# Resonance de-enhancement: how the dip responds to a change

A weak electronic transition can lower a Raman intensity, because its amplitude is added to that of a strong transition before the sum is squared. This page derives the excitation profile and then asks how the intensity at the centre of the weak band responds when one parameter is changed.

## Model and conventions

We take a model MX₄ complex patterned on PdBr₄²⁻. A weak state $w$ stands for a d–d band, and a strong state $s$ for an allowed band at higher energy. The electronic and vibrational parameters are assumed, so all results belong to the model.

- One harmonic mode, the symmetric stretch with the metal at rest, has the quantum $\varepsilon=\hbar\omega$ in all three electronic states. Scattering takes it from level 0 to level 1 of the ground state.
- State $j$ has the 0–0 energy $E_j$ and the homogeneous half width $\Gamma_j$. Its minimum is displaced by $\Delta_j$ in the dimensionless normal coordinate, positive for longer bonds.
- Each state has a real effective transition dipole of size $M_j$ along a unit vector $\mathbf e_j$, independent of the coordinate (Condon approximation). The two dipoles enclose the angle $\theta$.
- We keep the resonant term of the Kramers–Heisenberg–Dirac formula, at photon energy $E_L$.

The Raman tensor is then $a_s\,\mathbf e_s\mathbf e_s+a_w\,\mathbf e_w\mathbf e_w$. We define the intensity $I$ as the sum of the squared moduli of its components, which leaves out the photon-energy factors of the cross section:

$$I=|a_s|^2+|a_w|^2+2\cos^2\theta\;\mathrm{Re}(a_s^*a_w). \tag{1}$$

## The two amplitudes

Dropping the index $j$, each state contributes a sum over its vibrational levels $v$:

$$a=M^2\sum_{v\ge0}\frac{\langle1|v\rangle\langle v|0\rangle}{E+v\varepsilon-E_L-i\Gamma}.$$

For displaced oscillators $\langle1|v\rangle\langle v|0\rangle=(\Delta/\sqrt2)(P_v-P_{v-1})$. Here $P_v=e^{-S}S^v/v!$ are the Franck–Condon weights, with $S=\Delta^2/2$ and $P_{-1}=0$. Collecting the two terms that contain each $P_v$ gives

$$a=\frac{M^2\Delta\,\varepsilon}{\sqrt2}\sum_{v\ge0}\frac{P_v}{(\delta+v\varepsilon-i\Gamma)^2-\varepsilon^2/4}, \tag{2}$$

where $\delta=E+\varepsilon/2-E_L$. From here on $\delta$ and $\Gamma$ refer to the weak state, and "band centre" means $\delta=0$.

For $S\ll1$ we keep the term $v=0$ with $P_0=1$, and for $\varepsilon\ll\Gamma$ we drop $\varepsilon^2/4$. The strong state lies higher by $D=E_s-E_w$. We set its width to zero and take $\varepsilon,|\delta|\ll D$, so that its amplitude is a real constant:

$$a_s=A=\frac{M_s^2\Delta_s\varepsilon}{\sqrt2\,D^2},\qquad a_w=\frac{B}{(\delta-i\Gamma)^2},\qquad B=\frac{M_w^2\Delta_w\varepsilon}{\sqrt2}.$$

## The profile

For parallel dipoles, Eq. (1) becomes

$$I=A^2+2AB\,\frac{\delta^2-\Gamma^2}{(\delta^2+\Gamma^2)^2}+\frac{B^2}{(\delta^2+\Gamma^2)^2}. \tag{3}$$

Its shape depends on one number,

$$b=\frac{B}{A\Gamma^2}=\left(\frac{M_w}{M_s}\right)^2\frac{\Delta_w}{\Delta_s}\left(\frac{D}{\Gamma}\right)^2. \tag{4}$$

With $x=\delta/\Gamma$ and $u=1/(1+x^2)$, the intensity relative to the background is

$$R=\frac{I}{A^2}=1+2bu+b(b-4)u^2.$$

At band centre $R(0)=(1-b)^2$, and the curvature is $d^2R/dx^2=4b(3-b)$. For $b<3$ and $b\ne0$ there are also two side extrema at $x=\pm\sqrt{3-b}$, where $R=4/(4-b)$. Four regimes follow.

| Displacements | Range | Profile |
|---|---|---|
| opposite signs | $b<0$ | central peak between two minima |
| same sign | $0<b<2$ | dip below the background, complete at $B=A\Gamma^2$ |
| same sign | $2<b<3$ | central minimum above the background |
| same sign | $b>3$ | single peak |

For a general angle the cross term carries the factor $\cos^2\theta$, so

$$R(0)=1-2b\cos^2\theta+b^2. \tag{5}$$

## The question

The reference model has parallel dipoles and these assumed parameters: $\varepsilon$ = 20 meV, $\Gamma$ = 100 meV, $D$ = 2 eV, $M_w/M_s$ = 0.05, $\Delta_s$ = 0.4 and $\Delta_w$ = 0.2. Equation (4) gives $b$ = 0.500, so the centre lies at 0.250 of the background.

The laser is kept at band centre. Does the intensity rise or fall, and by what factor, under each of these separate changes?

1. The sign of $\Delta_w$ is reversed.
2. $\Delta_w$ is doubled.
3. $M_w$ is tripled.
4. $\Gamma$ is doubled.
5. The strong state is lowered to an assumed $D$ = 1.6 eV.
6. The weak dipole is turned perpendicular to the strong one.
7. The ligand mass goes from 79 to 81 amu, with potential surfaces, dipoles and widths fixed.

## Answer by reasoning

At band centre each of the two factors $1/(\delta-i\Gamma)$ turns the phase by a quarter cycle. The weak amplitude is therefore $-B/\Gamma^2$, and $I(0)=(A-B/\Gamma^2)^2$. For $b\ne1$, small changes obey

$$\frac{\partial\ln I(0)}{\partial\ln|B|}=-\frac{2b}{1-b},\qquad \frac{\partial\ln I(0)}{\partial\ln\Gamma}=\frac{4b}{1-b},\qquad \frac{\partial\ln I(0)}{\partial\ln D}=-\frac{4}{1-b}.$$

In the reference model these slopes are −2.0, 4.0 and −8.0. All three change sign at $b=1$, so for large changes we follow the amplitude itself. In units of the reference $A$ it starts at $1-\tfrac12=\tfrac12$.

1. **Reversed displacement.** The two amplitudes now add to $\tfrac32$. The intensity rises ninefold and the dip becomes a peak. The weights $P_v$ depend on $\Delta_w^2$, so the absorption band is unchanged.
2. **Doubled displacement.** The weak amplitude grows until it equals the strong one in size. The intensity falls to zero.
3. **Tripled dipole.** $B$ grows ninefold and the amplitude passes through zero to $-\tfrac72$. The intensity rises by the factor $7^2$, although the initial slope was negative. Since $b>3$, the profile is a single peak.
4. **Doubled width.** The weak amplitude drops to a quarter of its size, leaving a net $\tfrac78$. The dip fills in and the intensity rises about threefold.
5. **Closer strong state.** $D$ falls to $\tfrac45$ of its value, so $A$ grows by $(\tfrac54)^2$ while $B$ is unchanged. The net amplitude slightly more than doubles, and the intensity rises more than fourfold. The dip becomes shallower relative to its new background.
6. **Perpendicular dipoles.** The cross term vanishes and the intensities add to $1+\tfrac14$. This is a fivefold rise, and the dip becomes a peak for either sign of $\Delta_w$.
7. **Heavier ligands.** The effective mass $\mu$ of the mode is proportional to the ligand mass. At fixed force constant $\varepsilon\propto\mu^{-1/2}$, and at fixed bond-length change $\Delta\propto(\mu\omega)^{1/2}\propto\mu^{1/4}$. Both $A$ and $B$ scale as $\mu^{-1/4}$. Thus $b$ is unchanged, and the whole profile falls as $\mu^{-1/2}$.

## Answer by calculation

The first three numerical columns follow from Eqs. (4) and (5) with $I(0)=A^2R(0)$. The last column is $I(0)/|a_s|^2$ from Eqs. (1) and (2), with the vibronic sum carried out for both states and no expansion in $S$ or $\varepsilon$.

| Change | $b$ | $R(0)$ | $I(0)/I_{\rm ref}(0)$ | $R(0)$, vibronic sum |
|---|---|---|---|---|
| reference | 0.500 | 0.250 | 1 | 0.255 |
| 1. $\Delta_w$ reversed | −0.500 | 2.250 | 9.00 | 2.234 |
| 2. $\Delta_w$ doubled | 1 | 0 | 0 | 0.001 |
| 3. $M_w$ tripled | 4.50 | 12.25 | 49.0 | 11.92 |
| 4. $\Gamma$ doubled | 0.125 | 0.766 | 3.06 | 0.766 |
| 5. $D$ reduced | 0.320 | 0.462 | 4.52 | 0.467 |
| 6. dipoles perpendicular | 0.500 | 1.250 | 5.00 | 1.245 |
| 7. heavier ligands | 0.500 | 0.250 | 0.988 | 0.255 |

In row 2 the vibronic sum leaves a remainder of 0.0011 of the background in place of the zero. Among the other rows, the largest relative difference between the two values of $R(0)$ is 2.7 %.

Rows 1, 3 and 6 all give a peak, from opposite displacements, from overshoot and from absent interference respectively. A peak alone therefore does not fix the relative sign of the displacements. A centre below the background does fix it within this model: by Eq. (5), $R(0)<1$ requires $0<b<2\cos^2\theta$, so the two states distort the bonds in the same direction and their dipoles are not perpendicular.

The three ways of turning the dip into a peak appear in the profiles $R$ against $\delta/\Gamma$, drawn on a logarithmic scale from Eq. (1) with the approximate amplitudes and all other parameters at their reference values. The reference profile dips to 0.250 of the background, while rows 1, 3 and 6 peak at 2.25, 12.25 and 1.25 times the background. Of these three peaks, only the one from the reversed displacement is flanked by minima below the background.

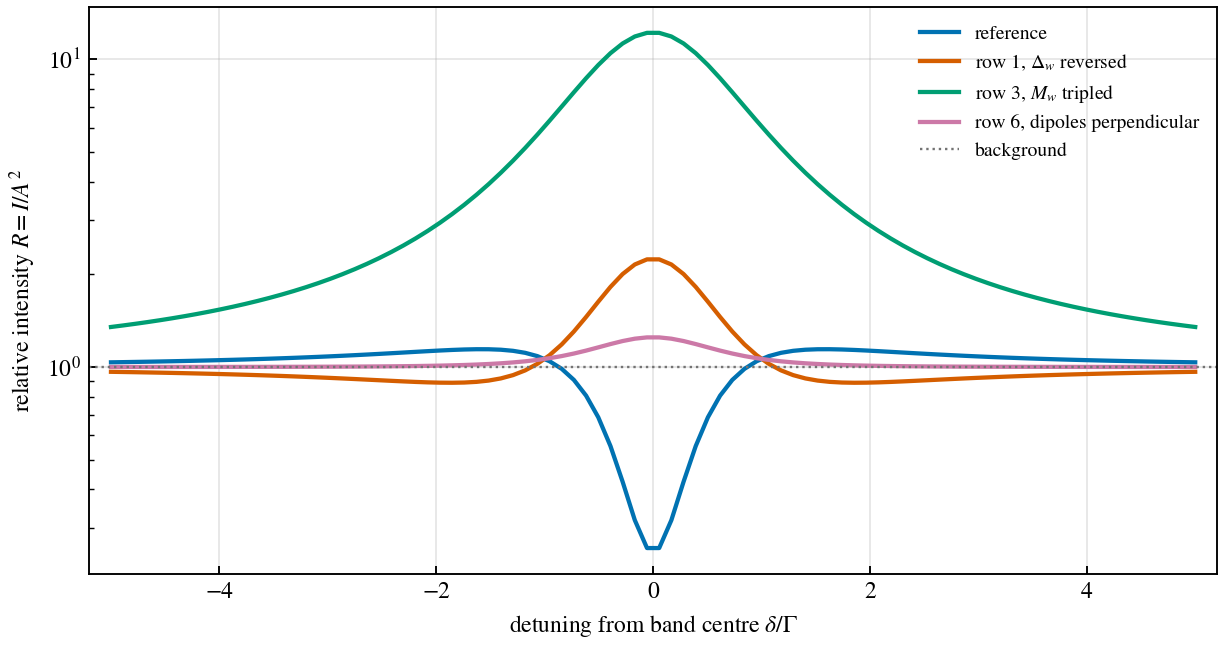

